# Front lead between mould cavities of different height

Two wide cavities of uniform heights $h_1$ and $h_2$ fill from one gate with the same isothermal power-law compound. Under the premises below, their front lengths at every time $t>0$ obey

$$\frac{L_1(t)}{L_2(t)}=\frac{h_1}{h_2},$$

whatever the power-law index and whatever the common history of the gate pressure. The derivation finds the flow in one cavity, turns it into an equation for the front, and shows that the height drops out once length is measured in units of half the height.

## Premises and conventions

The index $i=1,2$ labels the cavities and is dropped while one cavity is considered.

1. **Geometry.** A cavity lies between parallel plates at $z=-h/2$ and $z=+h/2$. Its width $W$ is constant, and the gate feeds it uniformly across the width at $x=0$. The flow is treated as that of a wide slit: the velocity points along $x$, and the effects of the side walls, of the gate region and of the curved front region are left out. This description is applied from the start of filling.
2. **Separate cavities.** No compound passes from one cavity to the other behind the fronts.
3. **Compound.** The compound is incompressible, has the same uniform temperature in both cavities, and does not cure during filling. It sticks to the plates.
4. **Forces.** Pressure and viscous stress balance. Inertia, gravity and surface tension are left out.
5. **Pressure.** $P(t)$ is the gate pressure minus the pressure at the front. It is the same function of time for both cavities, continuous for $t\ge 0$ and positive for $t>0$.
6. **Start.** Both cavities are empty at $t=0$, so $L_1(0)=L_2(0)=0$.

The length $L(t)$ is defined by the filled volume $WhL$. The results hold until a front reaches the end of its cavity.

The shear stress $\sigma$ and the velocity gradient are related by the power law

$$\frac{\partial u}{\partial z}=f(\sigma),\qquad f(\sigma)=\dot\gamma_0\,\operatorname{sign}(\sigma)\left(\frac{|\sigma|}{\tau_0}\right)^{1/n},\qquad n>0 .$$

Here $\tau_0$ is the magnitude of the shear stress at the reference shear rate $\dot\gamma_0$. In terms of the consistency $K$ of the form $|\sigma|=K|\partial u/\partial z|^n$, this means $K=\tau_0/\dot\gamma_0^{\,n}$.

## Step 1: the pressure falls linearly

The velocity has the single component $u$ along $x$. Incompressibility then gives $\partial u/\partial x=0$, so $u$ depends on $z$ and $t$ alone. By the power law, so does $\sigma$.

The force balance across the gap gives $\partial p/\partial z=0$. The balance along the flow is

$$0=-\frac{\partial p}{\partial x}+\frac{\partial\sigma}{\partial z}.$$

The first term depends on $x$ and $t$, the second on $z$ and $t$. Their sum can vanish for all $x$ and $z$ in the filled region when each term depends on time alone. Hence $\partial p/\partial x=-G(t)$.

Measured from the pressure at the front, the pressure is $P$ at $x=0$ and zero at $x=L$. Therefore

$$G=\frac{P}{L}.$$

A longer filled region has a smaller gradient at the same gate pressure.

## Step 2: the stress vanishes at mid-height

Since $\partial\sigma/\partial z=-G$, integration gives

$$\sigma(z)=-Gz+C.$$

The constant $C$ follows from the no-slip condition at both plates. The velocity is zero at each plate, so the integral of its gradient across the gap is zero:

$$0=\int_{-h/2}^{h/2}f(-Gz+C)\,dz=\frac1G\int_{C-Gh/2}^{C+Gh/2}f(s)\,ds .$$

Let $\Phi(s)$ be the integral of $f$ from $0$ to $s$. Because $f$ is odd and positive for positive argument, $\Phi$ is even and grows with $|s|$. The condition reads $\Phi(C+Gh/2)=\Phi(C-Gh/2)$, which requires $|C+Gh/2|=|C-Gh/2|$. As $Gh/2>0$, this gives $C=0$.

The stress at the upper plate is $-Gh/2$. Its magnitude, the wall stress, is

$$\tau_w=\frac{Gh}{2}=\frac{Ph}{2L}.$$

## Step 3: velocity profile

In the upper half of the gap, $0\le z\le h/2$, the stress is $-Gz$ and the power law becomes

$$\frac{\partial u}{\partial z}=-\dot\gamma_0\left(\frac{Gz}{\tau_0}\right)^{1/n}.$$

Integration from $z$ to the plate, where $u=0$, gives

$$u(z)=\dot\gamma_0\left(\frac{G}{\tau_0}\right)^{1/n}\frac{n}{n+1}\left[\left(\frac h2\right)^{(n+1)/n}-z^{(n+1)/n}\right].$$

With $\zeta=2z/h$ and the wall stress from Step 2, the same profile is

$$u=\frac h2\,\dot\gamma_0\left(\frac{\tau_w}{\tau_0}\right)^{1/n}\frac{n}{n+1}\left[1-\zeta^{(n+1)/n}\right].$$

The lower half is its mirror image, because the stress is odd in $z$ and the two plates carry the same boundary condition.

## Step 4: mean velocity

By this symmetry, the mean over the gap equals the mean over $0\le\zeta\le1$. The integral needed is

$$\int_0^1\left[1-\zeta^{(n+1)/n}\right]d\zeta=1-\frac{n}{2n+1}=\frac{n+1}{2n+1}.$$

The factor $n+1$ cancels against the prefactor of the profile, and the mean velocity is

$$U=\frac h2\,\dot\gamma_0\,\frac{n}{2n+1}\left(\frac{\tau_w}{\tau_0}\right)^{1/n}.$$

For $n=1$ the viscosity is $\mu=\tau_0/\dot\gamma_0$, and the formula becomes $U=h^2G/(12\mu)$, the Newtonian slit law.

## Step 5: equation for the front

In a time $dt$ the volume $WhU\,dt$ enters through the gate. The compound is incompressible, so the filled volume $WhL$ grows by the same amount. Hence $dL/dt=U$, or

$$\frac{dL}{dt}=\frac h2\,\dot\gamma_0\,\frac{n}{2n+1}\left(\frac{Ph}{2\tau_0L}\right)^{1/n}.$$

The width has cancelled. The height appears twice: once as the prefactor $h/2$, and once inside the bracket through the wall stress.

## Step 6: the height drops out

Define the reduced length

$$\lambda(t)=\frac{2L(t)}{h}.$$

The wall stress is then $\tau_w=P/\lambda$. Dividing the front equation by $h/2$ gives

$$\frac{d\lambda}{dt}=\dot\gamma_0\,\frac{n}{2n+1}\left(\frac{P(t)}{\tau_0\,\lambda}\right)^{1/n}.$$

Neither the height nor the width remains. Both cavities obey this one equation, with the same $P(t)$, the same material parameters and the same initial value $\lambda(0)=0$.

## Step 7: solution and ratio

For $t>0$ the variables separate after multiplication by $\lambda^{1/n}$:

$$\lambda^{1/n}\,d\lambda=\frac{n}{2n+1}\,\dot\gamma_0\left(\frac{P(t)}{\tau_0}\right)^{1/n}dt .$$

Collect the pressure history in the dimensionless integral

$$M(t)=\dot\gamma_0\int_0^t\left(\frac{P(t')}{\tau_0}\right)^{1/n}dt'.$$

Integration from the empty state gives

$$\frac{n}{n+1}\,\lambda^{(n+1)/n}=\frac{n}{2n+1}\,M(t),$$

and therefore

$$L_i(t)=\frac{h_i}{2}\left[\frac{n+1}{2n+1}\,M(t)\right]^{n/(n+1)}.$$

The bracket is the same for $i=1$ and $i=2$, and it is positive for $t>0$. Division gives

$$\boxed{\frac{L_1(t)}{L_2(t)}=\frac{h_1}{h_2}}$$

The index $n$ affects how far both fronts have gone, through the common bracket. It does not affect their ratio.

## The front lead

Let cavity 2 be the higher one, $h_2>h_1$. The lead of its front is

$$D(t)=L_2-L_1=\left(1-\frac{h_1}{h_2}\right)L_2=\frac{h_2-h_1}{2}\,\lambda(t).$$

Since $P>0$ makes $d\lambda/dt$ positive, the lead grows throughout filling. As a fraction of $L_2$ it stays constant. A change of the pressure history that alters $M(t)$ changes the lead at that time $t$, but leaves the lead at a given position of the leading front unchanged.

The filled volumes $V_i=W_ih_iL_i$ are in the ratio

$$\frac{V_1}{V_2}=\frac{W_1}{W_2}\left(\frac{h_1}{h_2}\right)^2,$$

with one factor of the height ratio from the cross-section and one from the front length.

## Why the index cancels

The mean velocity at a given gradient scales as $h^{(n+1)/n}$. If both fronts stood at the same length under the same pressure, their speeds would therefore be in the ratio

$$\frac{U_1}{U_2}=\left(\frac{h_1}{h_2}\right)^{(n+1)/n}\qquad(\text{equal lengths}).$$

This ratio depends on $n$, but it does not describe the two fronts at equal times. Their lengths differ then, and so do their gradients:

$$\frac{G_1}{G_2}=\frac{L_2}{L_1}=\frac{h_2}{h_1}.$$

The shallower cavity has the steeper pressure gradient. As $U$ scales with $G^{1/n}$, the speed ratio at equal times is

$$\frac{U_1}{U_2}=\left(\frac{h_2}{h_1}\right)^{1/n}\left(\frac{h_1}{h_2}\right)^{(n+1)/n}=\frac{h_1}{h_2}.$$

The steeper gradient exactly offsets the smaller height in the wall stress, which is $P/\lambda$ in both cavities. At equal relative height $\zeta$ the compound thus has the same shear stress and the same shear rate in both. Shear thinning acts equally on the two flows.

## Arrival times do depend on the index

The ratio of lengths at one time differs from the ratio of times at one length. Let $t_i$ be the time at which front $i$ reaches a fixed position $X$. The solution of Step 7 gives

$$M(t_i)=\frac{2n+1}{n+1}\left(\frac{2X}{h_i}\right)^{(n+1)/n},\qquad
\frac{M(t_1)}{M(t_2)}=\left(\frac{h_2}{h_1}\right)^{(n+1)/n}.$$

At constant pressure $M$ is proportional to $t$, so

$$\frac{t_1}{t_2}=\left(\frac{h_2}{h_1}\right)^{(n+1)/n}\qquad(P\ \text{constant}).$$

For $h_2>h_1$, a smaller $n$ makes this ratio larger. If the pressure instead rises in proportion to time, $M$ is proportional to $t^{(n+1)/n}$. The powers then match, and

$$\frac{t_1}{t_2}=\frac{h_2}{h_1}\qquad(P\propto t).$$

## Unequal starting lengths

Premise 6 can be relaxed to see what it contributes. If the reduced lengths at $t=0$ are $\lambda_{1,0}$ and $\lambda_{2,0}$, integration of the separated equation gives

$$\lambda_i^{(n+1)/n}=\lambda_{i,0}^{(n+1)/n}+\frac{n+1}{2n+1}\,M(t).$$

The ratio $L_1/L_2=h_1/h_2$ means $\lambda_1=\lambda_2$. It therefore holds at later times if and only if it held at the start. In cavities of unlimited length, if the pressure history makes $M$ grow without bound, the common second term outgrows the initial terms, and $\lambda_1/\lambda_2$ tends to 1.

## Extension to other flow curves

The power law fixes the form of the solution, but the ratio needs less. Let $f$ be any continuous, odd, strictly increasing function. Steps 1 and 2 remain valid, and in the upper half of the gap $\partial u/\partial z=-f(Gz)$. Integration by parts, with $u=0$ at the plate, gives

$$U=\frac2h\int_0^{h/2}u\,dz=\frac2h\int_0^{h/2}z\,f(Gz)\,dz=\frac h2\int_0^1\zeta\,f(\tau_w\zeta)\,d\zeta .$$

With $dL/dt=U$ and $\tau_w=P/\lambda$, the reduced length obeys

$$\frac{d\lambda}{dt}=\int_0^1\zeta\,f\!\left(\frac{P\zeta}{\lambda}\right)d\zeta .$$

The height is again absent. For the power law the integral returns the factor $n/(2n+1)$ of Step 4.

It remains to show that two fronts starting from zero share one $\lambda(t)$. The right-hand side decreases as $\lambda$ increases. Whenever $\lambda_1>\lambda_2$, the difference $\lambda_1-\lambda_2$ therefore has a negative time derivative; whenever $\lambda_1<\lambda_2$, it has a positive one. Hence $(\lambda_1-\lambda_2)^2$ cannot grow. It starts at zero, so it stays zero, and $L_1/L_2=h_1/h_2$ follows.

## Illustration: stacked-die package

A stacked-die package has a top clearance of $h_1=$ 150 µm and a side channel with a gap of $h_2=$ 400 µm. Both are modelled as wide slits fed by one gate, with the other transverse dimension of each taken as large compared with its gap.

The model compound has an assumed index $n=$ 0.7 and an assumed stress $\tau_0=$ 500 Pa at the reference rate $\dot\gamma_0=$ 1 s⁻¹. The prescribed pressure difference rises as $P=rt$ with $r=$ 0.2 MPa/s. The fronts are evaluated at $t=$ 2 s, with both cavities long enough to be still filling.

For this ramp the pressure integral is

$$M(t)=\dot\gamma_0\left(\frac{r}{\tau_0}\right)^{1/n}\frac{n}{n+1}\,t^{(n+1)/n}.$$

Insertion into the solution of Step 7 gives

$$\lambda(t)=\dot\gamma_0t\left(\frac{n}{2n+1}\right)^{n/(n+1)}\left(\frac{r}{\tau_0\dot\gamma_0}\right)^{1/(n+1)}.$$

Both fronts thus move at constant speed. The model gives:

| Quantity | Value |
|---|---|
| Pressure difference $P$ | 0.400 MPa |
| Reduced length $\lambda$ | 40.9 |
| Top-clearance front $L_1=h_1\lambda/2$ | 3.06 mm |
| Side-channel front $L_2=h_2\lambda/2$ | 8.17 mm |
| Ratio $L_1/L_2$ | 0.375 |
| Lead $D=L_2-L_1$ | 5.11 mm |

The front equation provides a check. The wall stress $P/\lambda$ is 9.79 kPa in both cavities, and the power law turns it into a wall shear rate of 70.0 s⁻¹. Multiplication by $(h_2/2)\,n/(2n+1)$ gives a side-channel front speed of 4.09 mm/s, which equals $L_2/t$.

If the ramp continues, the top-clearance front reaches the distance $L_2$ from the gate at $t\,h_2/h_1=$ 5.33 s. At the evaluation time of 2 s, the side-channel front leads by 5.11 mm. This length depends on the assumed compound, while the ratio $L_1/L_2=$ 0.375 follows from the two heights alone under the stated premises.

The plot below shows both front lengths for $n=1/2$ and $n=1$ at a constant pressure difference of 0.400 MPa, with the heights, $\tau_0$ and $\dot\gamma_0$ of this illustration. On the logarithmic axes the vertical distance between $L_1$ and $L_2$ is the same for both indices and at all times, which is the fixed ratio $h_1/h_2$. The horizontal distance, which gives the ratio of arrival times at one length, is larger for the smaller index.

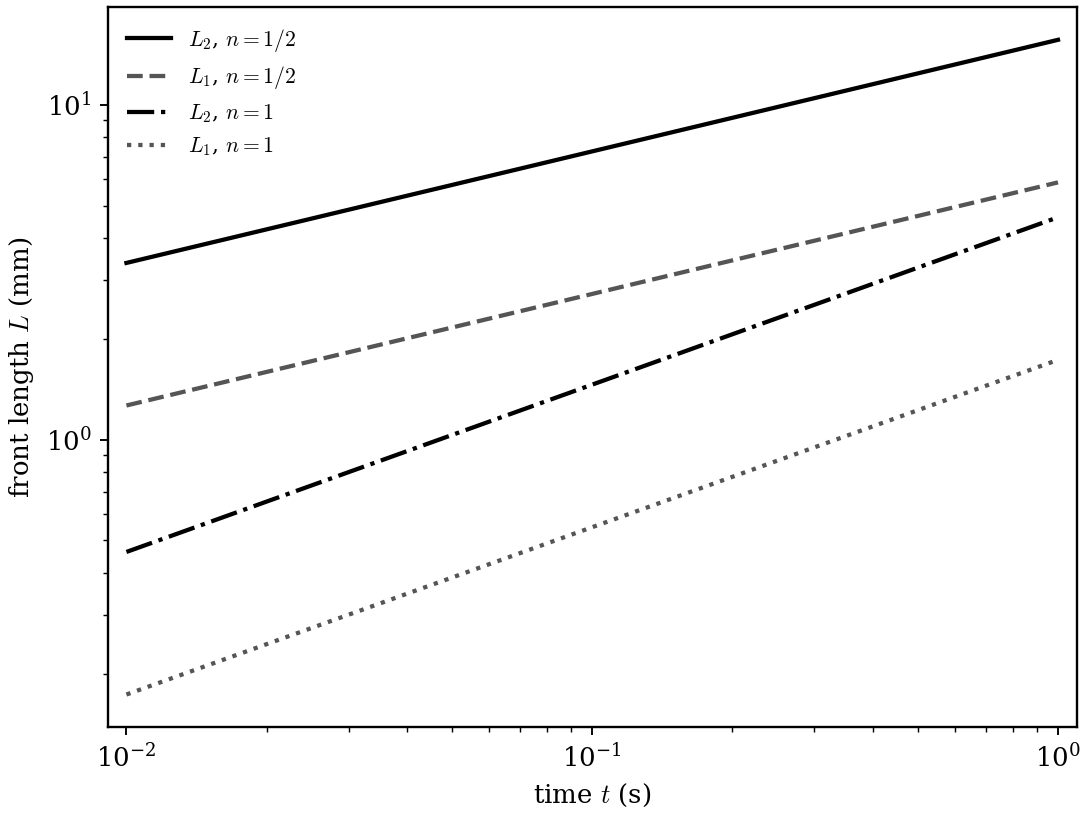

